# Continuously fed Al-Cu source: steady state and settling time

A molten pool is fed with Al-Cu wire for interconnect films while it evaporates. The vapour takes on the composition of the wire once the pool has settled at a different composition of its own. Two populations of atoms suffice to derive that composition, the settling time and the full time course in closed form.

## Conventions and premises

Species A is copper and species B is aluminium. All fractions are atomic fractions of A:

- $f$ in the wire, $x$ in the pool, $y$ in the vapour, with $0<f<1$.
- $N$ is the number of atoms in the pool and $F$ the feed rate in atoms per second.
- $Z$ is the relative volatility of A, defined by
$$\frac{y}{1-y}=Z\,\frac{x}{1-x}.$$

The premises are a well-mixed pool, constant $F$, $f$ and $Z$, no return of vapour to the pool, and a heater regulated so that $N$ stays constant. The populations are treated as continuous quantities.

## The smallest model: two populations and one clock

Let the pool hold $n_A=Nx$ and $n_B=N(1-x)$ atoms. Each B atom escapes with probability $k$ per unit time and each A atom with probability $Zk$. The ratio of the escape rates is $Zn_A/n_B$, which is the definition of $Z$ above. The populations obey

$$\dot n_A=Ff-Zk\,n_A,\qquad \dot n_B=F(1-f)-k\,n_B .$$

Their sum is constant if $k(Zn_A+n_B)=F$. The regulated heater therefore sets the clock rate to

$$k=\frac{F}{N\,[1+(Z-1)x]} .$$

One unknown is left, the pool fraction $x$:

$$\frac{dx}{dt}=\frac{F}{N}\,(f-y),\qquad y=\frac{Zx}{1+(Z-1)x}.$$

## Steady state

Define $D=f+Z(1-f)$, which is positive. Over a common denominator the balance becomes

$$\frac{dx}{dt}=\frac{F}{N}\,\frac{f-Dx}{1+(Z-1)x}.$$

The denominator equals $(1-x)+Zx$ and is positive for $0\le x\le1$. Hence $x$ rises below $f/D$ and falls above it, and every starting composition leads to

$$x_s=\frac fD,\qquad \frac{x_s}{1-x_s}=\frac{f}{Z(1-f)} .$$

At this point $y=f$: the vapour equals the feed. Since $D-1=(Z-1)(1-f)$, the pool is richer in A than the wire if $Z<1$ and poorer if $Z>1$.

## Full time course

Let $\delta=x-x_s$. Inserting $x_s=f/D$ gives $1+(Z-1)x_s=Z/D$, so that

$$\frac{d\delta}{dt}=-\frac1\tau\,\frac{\delta}{1+\kappa\delta},\qquad
\tau=\frac{NZ}{F\,[f+Z(1-f)]^2},\qquad \kappa=\frac{D(Z-1)}{Z}.$$

Separating the variables and integrating from $\delta_0$ at $t=0$ yields

$$\ln\frac{\delta}{\delta_0}+\kappa(\delta-\delta_0)=-\frac t\tau .$$

For $Z\neq1$ this is solved by the Lambert function $W$, defined by $We^{W}=z$:

$$\delta(t)=\frac1\kappa\,W\!\left(\kappa\delta_0\,e^{\kappa\delta_0-t/\tau}\right).$$

The principal branch applies because $1+\kappa\delta=(D/Z)[1+(Z-1)x]$ is positive. For $Z=1$ one has $\kappa=0$ and $\delta=\delta_0e^{-t/\tau}$.

The time for the deviation to shrink to a fraction $q$ of its initial value follows by setting $\delta=q\delta_0$:

$$t_q=\tau\left[\ln\frac1q+\kappa\delta_0(1-q)\right].$$

## Comparison with the general statement

For any differentiable vapour law $y(x)$ with $y(x_s)=f$ and $y'(x_s)>0$, expanding the balance to first order gives

$$\frac{d\delta}{dt}=-\frac FN\,y'(x_s)\,\delta,\qquad \tau=\frac{N}{F\,y'(x_s)} .$$

For constant relative volatility $y'(x)=Z/[1+(Z-1)x]^2$, hence $y'(x_s)=D^2/Z$. This is the same $\tau$ as in the two-population model. The model adds the correction for finite deviations: the term $\kappa\delta_0(1-q)$ in $t_q$, which vanishes as $\delta_0\to0$.

**A pool melted from the wire itself.** Here $x(0)=f$, and

$$\kappa\delta_0=C,\qquad C=\frac{f(1-f)(Z-1)^2}{Z}\ge0 .$$

Such a pool settles more slowly than $e^{-t/\tau}$ whenever $Z\ne1$. At late times $\kappa\delta\to0$ in the integrated equation, and

$$\delta\to\delta_0\,e^{C}e^{-t/\tau}=\delta_0\,e^{-(t-C\tau)/\tau}.$$

The late decay is the simple exponential delayed by $C\tau$. The same $C$ measures the work of the heater control: from start to steady state the clock rate $k$ must rise by the factor $1+C$.

## Numbers for a model source

The model pool holds $N=$ 10²² atoms and is fed at $F=$ 10¹⁹ atoms/s with a copper fraction $f=$ 0.02. The relative volatility is an assumed parameter, $Z=$ 0.25, so the results below belong to the model. They are:

- steady pool fraction $x_s=$ 0.0755;
- settling time $\tau=$ 3560 s, against a feed turnover time $N/F=$ 1000 s;
- correction $C=$ 0.0441 and late delay $C\tau=$ 157 s.

The pool starts at the wire composition. The column "simple exponential" uses $x_s+\delta_0e^{-t/\tau}$ with the same start.

| $t/\tau$ | $t$ (s) | $x$, closed form | $x$, simple exponential | $y$, closed form |
|---|---|---|---|---|
| 0 | 0 | 0.02000 | 0.02 | 0.005076 |
| 1 | 3560 | 0.05450 | 0.05506 | 0.01420 |
| 2 | 7120 | 0.06767 | 0.06796 | 0.01782 |
| 4 | 1.42 × 10⁴ | 0.07441 | 0.07446 | 0.01970 |

The first vapour is poorer in copper than the wire, and the missing copper stays behind and enriches the pool. The closed form lags behind the simple exponential, as the positive $C$ requires.

How do the pool and its vapour reach their steady compositions when the source starts with melted wire? The closed form is plotted for both, with $Z=$ 0.25, $f=$ 0.02, $N=$ 10²² atoms and $F=$ 10¹⁹ atoms/s held fixed. The vapour climbs towards the wire fraction $f$ from below, while the pool starts at $f$ and levels off at the higher fraction $x_s$.

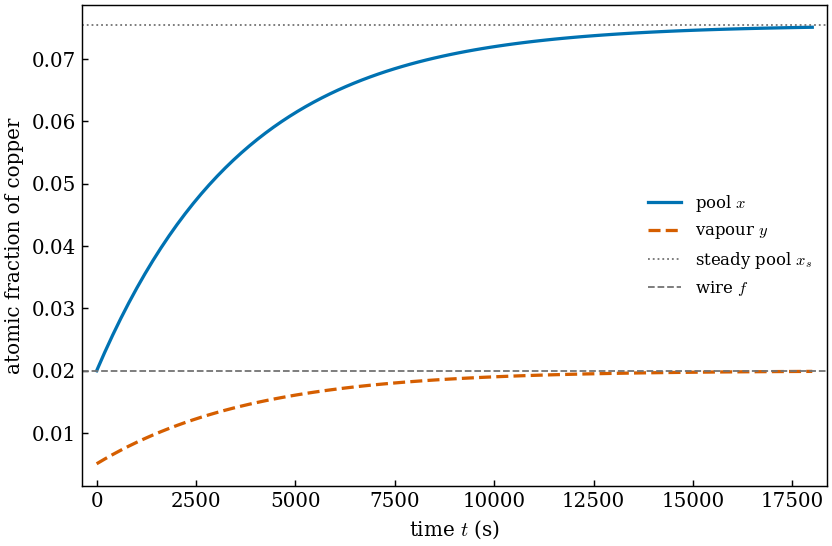

The next table varies the assumed $Z$ at the same $N$, $F$ and $f$. Its last column is the time for the pool deviation to fall to $1/e$ of its start, $t_{1/e}=\tau[1+C(1-1/e)]$.

| assumed $Z$ | $x_s$ | $\tau$ (s) | $C$ | $t_{1/e}$ (s) |
|---|---|---|---|---|
| 0.05 | 0.290 | 1.05 × 10⁴ | 0.354 | 1.29 × 10⁴ |
| 0.25 | 0.0755 | 3560 | 0.0441 | 3660 |
| 4 | 0.00508 | 258 | 0.0441 | 265 |

The last two rows share one value of $C$, because $(Z-1)^2/Z=Z-2+1/Z$ is unchanged when $Z$ is replaced by $1/Z$. Their settling times differ, because $\tau$ lacks this symmetry at fixed $f$.

## Why constant N matters

In the steady state the clock rate is $k_s=FD/(NZ)$. The settling rate can then be written as

$$\frac1\tau=k_sD=f\,k_s+(1-f)\,Zk_s .$$

It is an average of the two escape rates with crossed weights: the rate of A carries the feed fraction of B, and the reverse.

Now let the heater hold $k=k_s$ fixed instead of holding $N$. The two population equations decouple. Their steady state is $n_A=Ff/(Zk_s)$ and $n_B=F(1-f)/k_s$, which has the same $x_s$ and the same $N$. The approach to it differs: deviations of $n_A$ decay with time $1/(Zk_s)$ and those of $n_B$ with time $1/k_s$. For the model source these times are 3770 s and 943 s, and $\tau$ lies between them.

The constant-$N$ control couples the populations. Linearising both population equations with $k=F/(Zn_A+n_B)$ gives a 2 × 2 matrix with zero determinant and trace $-1/\tau$. Its eigenvalues are therefore $0$ and $-1/\tau$. The zero belongs to a change of the total $N$, which this control neither corrects nor amplifies. The other eigenvalue belongs to the exchange of A for B at fixed $N$.

## Two worked problems

**1. When is the vapour close enough to the wire?** Find the time after which $y$ is within a fraction 0.05 of $f$, for the model source started with melted wire.

*Solution.* The vapour starts below $f$, so the limit is $y_1=(1-\epsilon)f$ with $\epsilon=$ 0.05. Inverting the definition of $Z$ gives the pool fraction at that moment:

$$x_1=\frac{y_1}{y_1+Z(1-y_1)} .$$

The integrated equation then yields

$$t=\tau\left[\ln\frac{f-x_s}{x_1-x_s}+\kappa(f-x_1)\right].$$

With $x_1=$ 0.07190 the time is 9910 s, or 2.78 settling times. By then the wire has delivered 9.91 times the atom content of the pool.

**2. How can the transient be avoided?** For $Z<1$, find the amount of pure copper to melt together with wire so that the pool of $N$ atoms starts at $x_s$.

*Solution.* Let $M$ copper atoms be added to $N-M$ atoms of wire. The copper balance is $M+f(N-M)=Nx_s$, so

$$M=N\,\frac{x_s-f}{1-f}=N\,\frac{f(1-Z)}{D}.$$

For the model source $M=$ 5.66 × 10²⁰ atoms. With an atomic mass of 63.546 amu this is 59.7 mg of copper. The deviation $\delta_0$ is then zero, and under the stated premises the vapour has the wire composition from the start.